# Windowing bound on systematic yield: the shared-density assumption

## Statement

Let $Y_1$ be the yield of single dies and $Y_2$ the fraction of adjacent pairs in which both dies are good. Systematic loss spares a whole pair with probability $Y_0$, independently of the random defects, and otherwise kills both dies. If both dies share one random defect density, then

$$Y_0\ \ge\ \frac{Y_1^2}{Y_2},$$

with equality exactly when that density is constant, the unclustered Poisson case.

Now let the dies have different mean fault counts $\lambda_1,\lambda_2\ge 0$, and put $u=(\lambda_1-\lambda_2)/2$. For any joint distribution with $E[\cosh^2u]$ finite,

$$Y_0\ \ge\ \frac{Y_1^2}{Y_2\,E[\cosh^2 u]}=\frac{Y_1^2}{Y_2}\left(1-E[u^2]+O(\eta^4)\right),$$

where the expansion holds for $|u|\le\eta$ as $\eta\to0$. The first correction to the bound is therefore $-E[u^2]\,Y_1^2/Y_2$.

## Where the assumption enters

Given the densities, faults in the two dies are independent Poisson counts. With a shared mean count $\lambda$ per die,

$$Y_1=Y_0E[e^{-\lambda}],\qquad Y_2=Y_0E[e^{-2\lambda}].$$

Sharing makes the pair term the square of the single-die term, so that

$$\frac{Y_2}{Y_0}-\frac{Y_1^2}{Y_0^2}=\operatorname{Var}(e^{-\lambda})\ge0.$$

This is the first bound. The variance vanishes exactly when $\lambda$ is constant with probability one.

## Proof without sharing

Let $m=(\lambda_1+\lambda_2)/2$. Averaging the single-die yield over both positions gives

$$Y_1=Y_0E\left[\frac{e^{-\lambda_1}+e^{-\lambda_2}}{2}\right]=Y_0E[e^{-m}\cosh u],\qquad Y_2=Y_0E[e^{-2m}].$$

The difference $u$ raises the single-die expression at fixed $m$ but leaves the pair expression unchanged. By the Cauchy–Schwarz inequality,

$$\left(E[e^{-m}\cosh u]\right)^2\le E[e^{-2m}]\,E[\cosh^2u].$$

Substituting the yields gives $Y_1^2/Y_0^2\le (Y_2/Y_0)E[\cosh^2u]$, which is the corrected bound. Since $\cosh^2u=1+u^2+O(u^4)$, taking the reciprocal of its mean gives the stated first correction.

## Size for the image sensor map

The map has $Y_1=$ 0.50 and $Y_2=$ 0.32. Take an assumed half-difference of fixed magnitude $|u|=$ 0.2 faults per die.

| Quantity | Value |
|---|---|
| Bound with shared density | 0.781 |
| First correction | -0.031 |
| Bound after first correction | 0.750 |
| Bound with the full $\cosh^2u$ | 0.751 |

The first correction lowers the bound by 4.0 % of its original value.

How quickly does the lower bound on systematic yield fall as the two dies become less alike? The plot shows the bound against a fixed half-difference $|u|$, with the map yields held at $Y_1=$ 0.50 and $Y_2=$ 0.32. Both corrected bounds start at the shared-density value and fall ever more steeply; they nearly coincide at the assumed $|u|$, while at larger differences the first correction drops visibly below the full result.

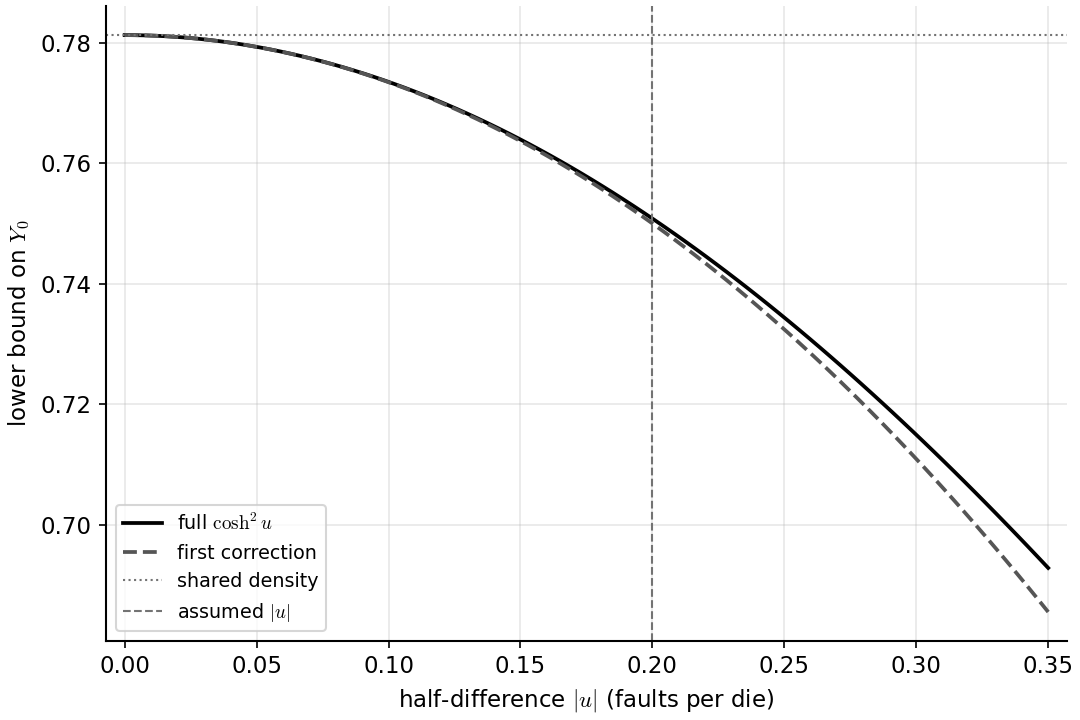

The lower value can be attained. Let $m$ be constant at 0.426, so that the two dies have mean counts 0.626 and 0.226. With $Y_0=$ 0.751, this model reproduces both map yields, yet its $Y_0$ lies below the shared-density bound. Under the assumed difference, the map therefore guarantees a systematic yield of 0.751, not 0.781.